THE HU–PAZ–ZHANG MASTER EQUATION

An oscillator that is coupled linearly to a thermal bath of oscillators, and is uncorrelated with it at t = 0, has a Wigner function that obeys a differential equation local in time. The memory of the bath enters through four time-dependent coefficients. We derive this equation, the Hu–Paz–Zhang master equation, by solving the linear Heisenberg equations, building the reduced state from their solution, and differentiating that state in time. We then find the long-time form of the diffusion coefficients and evaluate all four coefficients for one ion in a chain of three Ca⁺ ions.

1. Premises and conventions

P1. The system has mass M, coordinate q and momentum p. The bath consists of oscillators j with masses m_j, frequencies ω_j > 0, coordinates x_j and momenta p_j. The Hamiltonian is

H = p²/(2M) + Mω₀²q²/2 + Σ_j [ p_j²/(2m_j) + (m_jω_j²/2)(x_j − c_j q/(m_jω_j²))² ].   (1)

All parameters are constant in time, and ω₀² > 0. With the coupling written as a complete square, Mω₀²q²/2 is the potential energy when every bath coordinate sits at its minimum for the given q. The number of bath oscillators is finite except in Section 8.

P2. The initial state factorises: ρ_tot(0) = ρ(0) ⊗ ρ_B. The system state ρ(0) is arbitrary, apart from having finite second moments.

P3. The bath starts at temperature T in the state ρ_B ∝ exp(−H_B/(k_B T)), where H_B = Σ_j [p_j²/(2m_j) + m_jω_j²x_j²/2]. This is its equilibrium state with the system held at q = 0.

A prime denotes the derivative of a function of time, and the superscript ᵀ a transpose. Matrices are written row by row. The Laplace transform of f is f̂(z) = ∫₀^∞ exp(−zt) f(t) dt. The symmetrised average of two operators is ⟨ab⟩ₛ = ⟨ab + ba⟩/2.

The reduced state ρ(t) is the trace of ρ_tot(t) over the bath. Its characteristic function χ and its Wigner function W are defined by

χ(k,t) = Tr[ρ(t) exp(ik₁q + ik₂p)] = ∫∫ W(q,p,t) exp(ik₁q + ik₂p) dq dp,   (2)

with the column vector k = (k₁, k₂)ᵀ. Under the trace q and p are operators; as arguments of W they are real numbers. Setting k = 0 shows that W integrates to 1.

2. Eliminating the bath

The Heisenberg equations that follow from (1) are

q′ = p/M,
p′ = −Mω₀²q + Σ_j c_j [x_j − c_j q/(m_jω_j²)],
x_j″ + ω_j²x_j = c_j q/m_j.   (3)

The last line describes a driven oscillator. Its solution is

x_j(t) = x_j(0) cos ω_jt + [p_j(0)/(m_jω_j)] sin ω_jt + [c_j/(m_jω_j)] ∫₀ᵗ sin[ω_j(t−s)] q(s) ds.

Integration by parts turns the third term into

[c_j/(m_jω_j²)] [ q(t) − q(0) cos ω_jt − ∫₀ᵗ cos[ω_j(t−s)] q′(s) ds ].

When we insert this into the second line of (3), the part proportional to q(t) cancels the term −c_j q/(m_jω_j²). What remains is the quantum Langevin equation

q″(t) + ∫₀ᵗ γ(t−s) q′(s) ds + γ(t) q(0) + ω₀²q(t) = ξ(t)/M,   (4)

with the damping kernel and the force operator

γ(t) = Σ_j [c_j²/(M m_jω_j²)] cos ω_jt,
ξ(t) = Σ_j c_j [ x_j(0) cos ω_jt + (p_j(0)/(m_jω_j)) sin ω_jt ].   (5)

We keep the term γ(t)q(0) outside ξ. The force is then built from initial bath operators alone and commutes with q(0) and p(0).

In the state of P3 the bath oscillators are independent and have zero means. Their second moments are

⟨x_j²⟩ = [ħ/(2m_jω_j)] coth(ħω_j/(2k_B T)),   ⟨p_j²⟩ = m_j²ω_j²⟨x_j²⟩,   ⟨x_j p_j⟩ₛ = 0.

Hence ⟨ξ(t)⟩ = 0. In the product ξ(t)ξ(s) the cosines and sines of each oscillator carry equal weight and combine into cos[ω_j(t−s)], so that ⟨ξ(t)ξ(s)⟩ₛ = N(t−s) with the noise kernel

N(t) = Σ_j N_j cos ω_jt,   N_j = [ħc_j²/(2m_jω_j)] coth(ħω_j/(2k_B T)).   (6)

This kernel is even, and |N(t)| ≤ N(0) because no N_j is negative.

3. Solving the Langevin equation

The Laplace transform of (4) is

z²q̂ − zq(0) − p(0)/M + γ̂(z)[zq̂ − q(0)] + γ̂(z)q(0) + ω₀²q̂ = ξ̂/M.

The two terms in γ̂(z)q(0) cancel, which leaves q̂ = Ĝ(z)[zq(0) + p(0)/M + ξ̂/M] with

Ĝ(z) = 1/(z² + zγ̂(z) + ω₀²).   (7)

The inverse transform G(t) is the Green function of the damped oscillator. Its behaviour at small t follows from large z. By (5), zγ̂(z) = γ(0) + γ″(0)/z² + …. Define

ω_L² = ω₀² + γ(0),   b = −γ″(0) = Σ_j c_j²/(M m_j).

By (1), ω_L is the frequency of the system when all x_j are held at zero. Then Ĝ = 1/z² − ω_L²/z⁴ + (ω_L⁴ + b)/z⁶ + …, and term-by-term inversion gives

G(t) = t − ω_L²t³/3! + (ω_L⁴ + b)t⁵/5! + ….   (8)

In particular G(0) = 0, G′(0) = 1 and G″(0) = 0.

Since G(0) = 0, zĜ is the transform of G′. We invert q̂ with the convolution theorem and use p = Mq′:

q(t) = G′(t) q(0) + G(t) p(0)/M + Q(t),
p(t) = M G″(t) q(0) + G′(t) p(0) + P(t),   (9)

where

Q(t) = (1/M) ∫₀ᵗ G(t−s) ξ(s) ds,   P(t) = M Q′(t) = ∫₀ᵗ G′(t−s) ξ(s) ds.   (10)

Differentiating Q produces no boundary term, again because G(0) = 0. With X = (q, p)ᵀ and Y = (Q, P)ᵀ, equation (9) reads

X(t) = Φ(t) X(0) + Y(t),   Φ = [ [G′, G/M], [M G″, G′] ].   (11)

The first term acts on the system and the second on the bath.

4. The reduced state at time t

In the Heisenberg picture, (2) is the average of exp(ikᵀX(t)) in the initial state. The two terms of (11) commute, so the exponential is a product of a system operator and a bath operator. By P2 the average factorises too:

χ(k,t) = χ₀(Φᵀk) ⟨exp(ikᵀY)⟩,

where χ₀ is the characteristic function of ρ(0).

For harmonic oscillators in a thermal state, any Hermitian operator L that is linear in their coordinates and momenta satisfies the Bloch identity ⟨exp(iL)⟩ = exp(−⟨L²⟩/2). By (5) and (10), L = kᵀY is such an operator. Therefore

χ(k,t) = χ₀(Φᵀ(t)k) exp(−kᵀσ(t)k/2).   (12)

The symmetric matrix σ has the entries σ_qq = ⟨Q²⟩, σ_qp = ⟨QP⟩ₛ and σ_pp = ⟨P²⟩. We insert (10), use (6), and take the elapsed times u and v as integration variables in place of the times at which the force acts:

σ_qq(t) = (1/M²) ∫₀ᵗ∫₀ᵗ G(u) G(v) N(u−v) du dv,
σ_qp(t) = (1/M) ∫₀ᵗ∫₀ᵗ G(u) G′(v) N(u−v) du dv,
σ_pp(t) = ∫₀ᵗ∫₀ᵗ G′(u) G′(v) N(u−v) du dv.   (13)

Equation (12) solves the problem for every initial system state. The initial Wigner function is carried along by the linear map Φ and then convolved with a Gaussian of covariance σ. To obtain a master equation we must express the time derivative of (12) through χ(k,t) itself, with no reference to χ₀.

5. The drift coefficients

The determinant of Φ is

Δ(t) = G′² − G G″.   (14)

It starts at Δ(0) = 1. At any time with Δ ≠ 0 the inverse exists, and we can form A = Φ′Φ⁻¹ from

Φ′ = [ [G″, G′/M], [M G‴, G″] ],   Φ⁻¹ = (1/Δ) [ [G′, −G/M], [−M G″, G′] ].

The first row of the product has the entries (G″G′ − G′G″)/Δ = 0 and (G′² − G G″)/(MΔ) = 1/M. The second row has the entries M(G′G‴ − G″²)/Δ and (G′G″ − G G‴)/Δ. Thus A = [ [0, 1/M], [−MΩ², −Γ] ], with

Γ(t) = (G G‴ − G′G″)/(G′² − G G″),
Ω²(t) = (G″² − G′G‴)/(G′² − G G″).   (15)

The symbol Ω² names a real function, which is not required to be positive. Differentiating (14) gives Δ′ = G′G″ − G G‴, so

Γ = −Δ′/Δ.

Because ⟨Y⟩ = 0, the mean of (11) is ⟨X(t)⟩ = Φ⟨X(0)⟩ and obeys ⟨X⟩′ = A⟨X⟩, that is

⟨q⟩″ + Γ(t)⟨q⟩′ + Ω²(t)⟨q⟩ = 0.

This fixes our convention: Γ is the friction rate of the momentum, and it equals the rate at which the map Φ contracts phase-space area. Neither Γ nor Ω² depends on the temperature, since G does not.

6. The master equation

Write χ = fE, with f = χ₀(Φᵀk) and E = exp(−kᵀσk/2), and let ∇ be the gradient with respect to k. Let g be the gradient of χ₀ with respect to its own argument, evaluated at Φᵀk. The chain rule gives ∇f = Φg and ∂f/∂t = kᵀΦ′g. Since Φ′ = AΦ,

∂f/∂t = kᵀA∇f.

This step removes the initial state. From ∇E = −σkE we have E∇f = ∇χ + σkχ. We also have ∂E/∂t = −(kᵀσ′k/2)E. Adding the two contributions to ∂χ/∂t, and using kᵀAσk = kᵀ(Aσ + σAᵀ)k/2, we find

∂χ/∂t = kᵀA∇χ − (kᵀBk/2) χ,   B = σ′ − Aσ − σAᵀ.   (16)

The qq entry of B is σ_qq′ − 2σ_qp/M. It vanishes, because Q′ = P/M implies σ_qq′ = 2⟨QP⟩ₛ/M. We name the other entries B_pp = 2D_pp and B_qp = D_qp:

D_pp(t) = σ_pp′/2 + Γσ_pp + MΩ²σ_qp,
D_qp(t) = σ_qp′ + Γσ_qp + MΩ²σ_qq − σ_pp/M.   (17)

Written out, (16) is

∂χ/∂t = (k₁/M) ∂χ/∂k₂ − MΩ² k₂ ∂χ/∂k₁ − Γ k₂ ∂χ/∂k₂ − (D_pp k₂² + D_qp k₁k₂) χ.   (18)

We now undo the Fourier transform in (2). Differentiating χ with respect to k₁ or k₂ corresponds to multiplying W by iq or ip. By partial integration, multiplying χ by k₁ or k₂ corresponds to applying i∂/∂q or i∂/∂p. Each term on the right of (18) collects two factors of i and so changes sign. The result is the Hu–Paz–Zhang master equation:

∂W/∂t = −(p/M) ∂W/∂q + MΩ²(t) q ∂W/∂p + Γ(t) ∂(pW)/∂p + D_pp(t) ∂²W/∂p² + D_qp(t) ∂²W/∂q∂p.   (19)

It holds under P1 to P3 at every time with Δ(t) ≠ 0. The derivation placed no restriction on the coupling strength, the temperature or the bath frequencies. The coefficients (15) and (17) are independent of ρ(0), and there is no term in ∂²W/∂q².

The diffusion coefficients can also be written directly in terms of G and N. Define the force F = P′ + ΓP + MΩ²Q. Since σ_pp′/2 = ⟨P′P⟩ₛ and σ_qp′ = σ_pp/M + ⟨P′Q⟩ₛ, equation (17) says that D_pp = ⟨FP⟩ₛ and D_qp = ⟨FQ⟩ₛ. Differentiating (10) with G′(0) = 1 gives P′ = ξ(t) + ∫₀ᵗ G″(u) ξ(t−u) du. The correlation R(t,v) = ⟨F(t) ξ(t−v)⟩ₛ then follows from (6), and

R(t,v) = N(v) + ∫₀ᵗ [G″(u) + Γ(t)G′(u) + Ω²(t)G(u)] N(u−v) du,
D_pp(t) = ∫₀ᵗ G′(v) R(t,v) dv,   D_qp(t) = (1/M) ∫₀ᵗ G(v) R(t,v) dv.   (20)

For the operator form we use the Wigner correspondences: [q,ρ] maps to iħ ∂W/∂p, [p,ρ] to −iħ ∂W/∂q, qρ + ρq to 2qW, and pρ + ρp to 2pW. Applied to each term of (19), they give

dρ/dt = −(i/ħ)[p²/(2M) + MΩ²q²/2, ρ] − (iΓ/(2ħ))[q, pρ + ρp] − (D_pp/ħ²)[q,[q,ρ]] + (D_qp/ħ²)[q,[p,ρ]].   (21)

7. Moments, short times and zeros of Δ

Second moments. We multiply (19) by q², qp or p² and integrate by parts over phase space:

⟨q²⟩′ = 2⟨qp⟩ₛ/M,
⟨qp⟩ₛ′ = ⟨p²⟩/M − MΩ²⟨q²⟩ − Γ⟨qp⟩ₛ + D_qp,
⟨p²⟩′ = −2MΩ²⟨qp⟩ₛ − 2Γ⟨p²⟩ + 2D_pp.   (22)

If V is the symmetric matrix of these three moments, (11) and P2 give the solution V(t) = ΦV(0)Φᵀ + σ. The cross terms drop out because ⟨Y⟩ = 0.

Short times. Inserting (8) into (14) gives Δ = 1 − bt⁴/12 + …, and the numerator of Ω² becomes ω_L² − bt²/2 + …. In (13) the leading terms come from G(u) ≈ u and N ≈ N(0). They are σ_qq ≈ N(0)t⁴/(4M²), σ_qp ≈ N(0)t³/(2M) and σ_pp ≈ N(0)t². To leading order in t, therefore,

Γ ≈ bt³/3,   Ω² − ω_L² ≈ −bt²/2,   D_pp ≈ N(0)t,   D_qp ≈ N(0)t²/(2M).   (23)

The system starts as an undamped oscillator of frequency ω_L, and friction and diffusion build up from zero.

Zeros of Δ. Suppose that Δ has a simple zero at t₁. Then Γ = −Δ′/Δ has a pole there, Γ ≈ −1/(t − t₁). The state itself stays regular, because (12) contains no division by Δ.

To see why the pole must appear, let Z be a nonzero vector with Φ(t₁)Z = 0. Displacing the initial state by Z in phase space multiplies (12) by exp(ikᵀΦ(t)Z), so the displaced and undisplaced states coincide at t₁. Their time derivatives differ there: if Φ′(t₁)Z were zero too, Φ(t)Z and hence Δ would vanish to second order. At t₁ no equation can therefore give ∂W/∂t from W for all initial states. Equation (12) carries the state across this instant.

8. Long times

We now replace the finite bath by a continuum. The spectral density J(ω) = (π/2) Σ_j [c_j²/(m_jω_j)] δ(ω − ω_j) puts the kernels (5) and (6) into the form

γ(t) = (2/(πM)) ∫₀^∞ [J(ω)/ω] cos ωt dω,
N(t) = (ħ/π) ∫₀^∞ J(ω) coth(ħω/(2k_B T)) cos ωt dω.   (24)

Equations (12) to (20) contain the bath through γ and N alone, so we take them over with a continuous J for which γ(0) and N(0) are finite. We add two premises.

L1. G, G′ and G″ tend to zero as t → ∞, and the integrals I₀ = ∫₀^∞ |G| dt and I₁ = ∫₀^∞ |G′| dt are finite.

L2. Beyond some time Δ has no zeros, and Γ and Ω² are bounded.

By L1, Φ tends to zero, so the factor χ₀(Φᵀk) in (12) tends to χ₀(0) = 1. The state forgets its start and becomes a Gaussian with covariance σ(∞). The integrals (13) converge absolutely, since |N| ≤ N(0), and we may insert (24) and do the time integrals first.

These integrals use ∫₀^∞ G(u) exp(iωu) du = Ĝ(−iω). Partial integration shows that the same integral of G′ is −iωĜ(−iω). Writing cos[ω(u−v)] as the real part of exp(iωu) exp(−iωv), we obtain

⟨q²⟩∞ = (ħ/(πM²)) ∫₀^∞ J(ω) coth(ħω/(2k_B T)) |Ĝ(−iω)|² dω,
⟨p²⟩∞ = (ħ/π) ∫₀^∞ J(ω) coth(ħω/(2k_B T)) ω² |Ĝ(−iω)|² dω.   (25)

Three other quantities appear in (17). In (13) the time t occurs in the upper limits and nowhere else, so differentiation gives

σ_qp = (M/2)σ_qq′ = (1/M) G(t) ∫₀ᵗ G(v) N(t−v) dv,
σ_qp′ = (1/M) [ G(t) ∫₀ᵗ G′(v) N(t−v) dv + G′(t) ∫₀ᵗ G(v) N(t−v) dv ],
σ_pp′ = 2G′(t) ∫₀ᵗ G′(v) N(t−v) dv.

Each integral here is bounded in magnitude by N(0)I₀ or N(0)I₁, and each is multiplied by G(t) or G′(t). All three quantities therefore tend to zero. By L2 they still do so when multiplied by Γ or Ω², as do the differences σ_qq − ⟨q²⟩∞ and σ_pp − ⟨p²⟩∞. Equation (17) reduces to

D_pp = Γ⟨p²⟩∞,   D_qp = MΩ²⟨q²⟩∞ − ⟨p²⟩∞/M,   (26)

in the sense that the difference between the two sides of each relation tends to zero as t → ∞. If Γ and Ω² have limits, so do D_pp and D_qp.

With (26), the right sides of (22) vanish for the moments (25) and ⟨qp⟩ₛ = 0. The first relation balances momentum diffusion against friction. The second shows that D_qp is twice the excess of the potential energy MΩ²⟨q²⟩∞/2 over the kinetic energy ⟨p²⟩∞/(2M).

9. Illustration: the end ion of a three-ion Ca⁺ chain

The model. Three Ca⁺ ions, each of charge e and mass M = 40 amu, move along the axis of a harmonic trap. We assume a trap frequency ω_z/(2π) = 1 MHz and expand the Coulomb energy to second order in the displacements from equilibrium. The numbers below belong to this harmonic, one-dimensional model.

Put κ = e²/(4πε₀). The equilibrium positions are −d, 0 and d. Force balance on an end ion, Mω_z²d = κ/d² + κ/(4d²), gives d³ = 5κ/(4Mω_z²), so d = 4.79 μm.

Two ions a distance r apart are joined by an effective spring of constant 2κ/r³. This is (8/5)Mω_z² for neighbours and (1/5)Mω_z² for the two end ions. For the displacements y = (y₁, y₂, y₃)ᵀ, the potential energy is (Mω_z²/2) yᵀKy with

K = [ [14/5, −8/5, −1/5], [−8/5, 21/5, −8/5], [−1/5, −8/5, 14/5] ].   (27)

System and bath. The normal modes of the whole chain are not coupled to one another in this model. We therefore take as the system the local axial mode of the first ion, q = y₁. The bath consists of the two modes that ions 2 and 3 have when ion 1 is held fixed.

These modes diagonalise the lower right 2 × 2 block of K. Its eigenvalues λ_j are the roots of λ² − 7λ + 46/5 = 0, and its unit eigenvectors e_j point along (8, 21 − 5λ_j). Let β_j be the scalar product of e_j with (8/5, 1/5). Comparison with (1) gives

m_j = M,   ω_j² = λ_jω_z²,   c_j = Mω_z²β_j,
ω_L² = (14/5)ω_z²,   ω₀² = ω_L² − ω_z² Σ_j β_j²/λ_j.

The bath frequencies ω_j/(2π) are 1.32 MHz and 2.29 MHz, with β_j² = 1.09 and 1.51. The system has ω_L/(2π) = 1.67 MHz and ω₀/(2π) = 1.38 MHz.

We prepare the bath according to P3 at T = 0.1 mK, where ħω_z/(k_B T) = 0.480. Equation (6) then gives N₁ = 1.34 and N₂ = 0.660 in units of ħMω_z³. Ion 1 starts, uncorrelated with the bath, in the ground state of an oscillator of frequency ω_L. Its initial moments are ⟨q²⟩ = ħ/(2Mω_L), ⟨p²⟩ = ħMω_L/2 and ⟨qp⟩ₛ = 0.

The Green function. With these parameters (7) becomes

1/Ĝ = z² + ω_L² − ω_z⁴ Σ_j β_j²/(z² + ω_j²).

The right side is the Schur complement of the bath block in the matrix z² + ω_z²K. So Ĝ is the first diagonal entry of the inverse of that matrix, and we can expand it in the eigenvectors of K.

These eigenvectors point along (1, 1, 1), (1, 0, −1) and (1, −2, 1), with eigenvalues 1, 3 and 29/5. The normal frequencies are thus ν_α = ω_z, √3 ω_z and √(29/5) ω_z. The squared first components of the normalised eigenvectors are w_α = 1/3, 1/2 and 1/6. Hence Ĝ = Σ_α w_α/(z² + ν_α²), and

G(t) = Σ_α (w_α/ν_α) sin ν_αt.   (28)

The noise covariance. Let C_j and S_j be the convolutions of G with cos ω_jt and sin ω_jt. Each term of (28) contributes the response of an oscillator of frequency ν_α driven from rest:

C_j(t) = Σ_α w_α (cos ω_jt − cos ν_αt)/(ν_α² − ω_j²),
S_j(t) = Σ_α w_α (sin ω_jt − (ω_j/ν_α) sin ν_αt)/(ν_α² − ω_j²).   (29)

Inserting (5) into (10) and averaging as in (6) gives

σ_qq = (1/M²) Σ_j N_j (C_j² + S_j²),
σ_qp = (1/M) Σ_j N_j (C_jC_j′ + S_jS_j′),
σ_pp = Σ_j N_j (C_j′² + S_j′²).   (30)

Results. Equations (15) and (17) now give the four coefficients. We also list the mean excitation number of the local mode,

n̄ = (⟨p²⟩/M + Mω_L²⟨q²⟩)/(2ħω_L) − 1/2,

with the moments taken from V = ΦV(0)Φᵀ + σ.

ω_z t | t (ns) | Δ | Γ/ω_z | Ω²/ω_z² | D_pp/(ħMω_z²) | D_qp/(ħω_z) | n̄
0 | 0 | 1 | 0 | 14/5 | 0 | 0 | 0
1/2 | 79.6 | 0.988 | 0.0929 | 2.55 | 0.809 | 0.199 | 0.128
1 | 159 | 0.859 | 0.515 | 2.32 | 1.16 | 0.478 | 0.352
3/2 | 239 | 0.575 | 1.09 | 2.66 | 1.78 | 0.684 | 0.554
2 | 318 | 0.302 | 1.42 | 3.34 | 2.78 | 0.937 | 0.733
5/2 | 398 | 0.147 | 1.48 | 3.20 | 3.43 | 0.816 | 0.820
3 | 477 | 0.0603 | 2.37 | 2.60 | 5.34 | 0.548 | 0.886

At ω_z t = 2 the moments are ⟨qp⟩ₛ = −0.126 ħ and ⟨p²⟩ = 1.68 ħMω_z. With the coefficients of that row, the last line of (22) gives ⟨p²⟩′ = 1.629 ħMω_z². Propagating all three ions in their normal modes and evaluating ⟨p²⟩′ = −2Mω_z² Σ_n K₁ₙ⟨yₙp⟩ₛ, where n runs over the ions, gives the same value, 1.629 ħMω_z².

The first zero of Δ is simple and lies at ω_z t₁ = 3.55, that is at t₁ = 565 ns. Equation (19) describes the ion throughout 0 ≤ t < t₁. At t₁ the friction rate Γ diverges, while the state (12) remains regular and has n̄ = 0.996.

The plot below follows the four coefficients (15) and (17), in the units of the table, from t = 0 until shortly before t₁, for ω_z/(2π) = 1 MHz and T = 0.1 mK. As (23) predicts, Ω² starts at ω_L² and first falls, while D_pp, D_qp and Γ grow from zero as t, t² and t³. Towards the right edge Δ approaches its zero and Γ rises steeply, taking D_pp with it through the term Γσ_pp in (17).

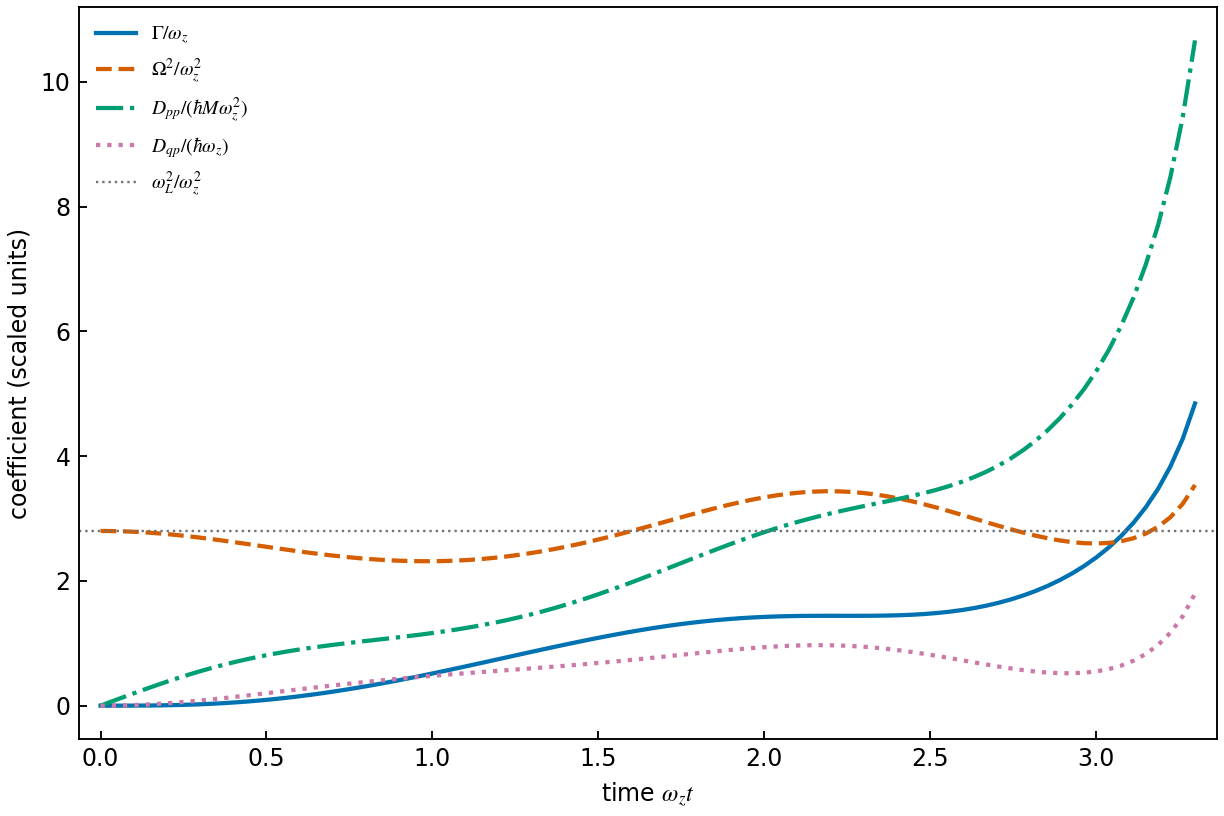

The Green function (28) is a sum of three undamped sinusoids and does not tend to zero, so this chain does not satisfy L1. Its diffusion coefficients must be taken from (17) or (20), in place of the long-time form (26), on every interval between zeros of Δ.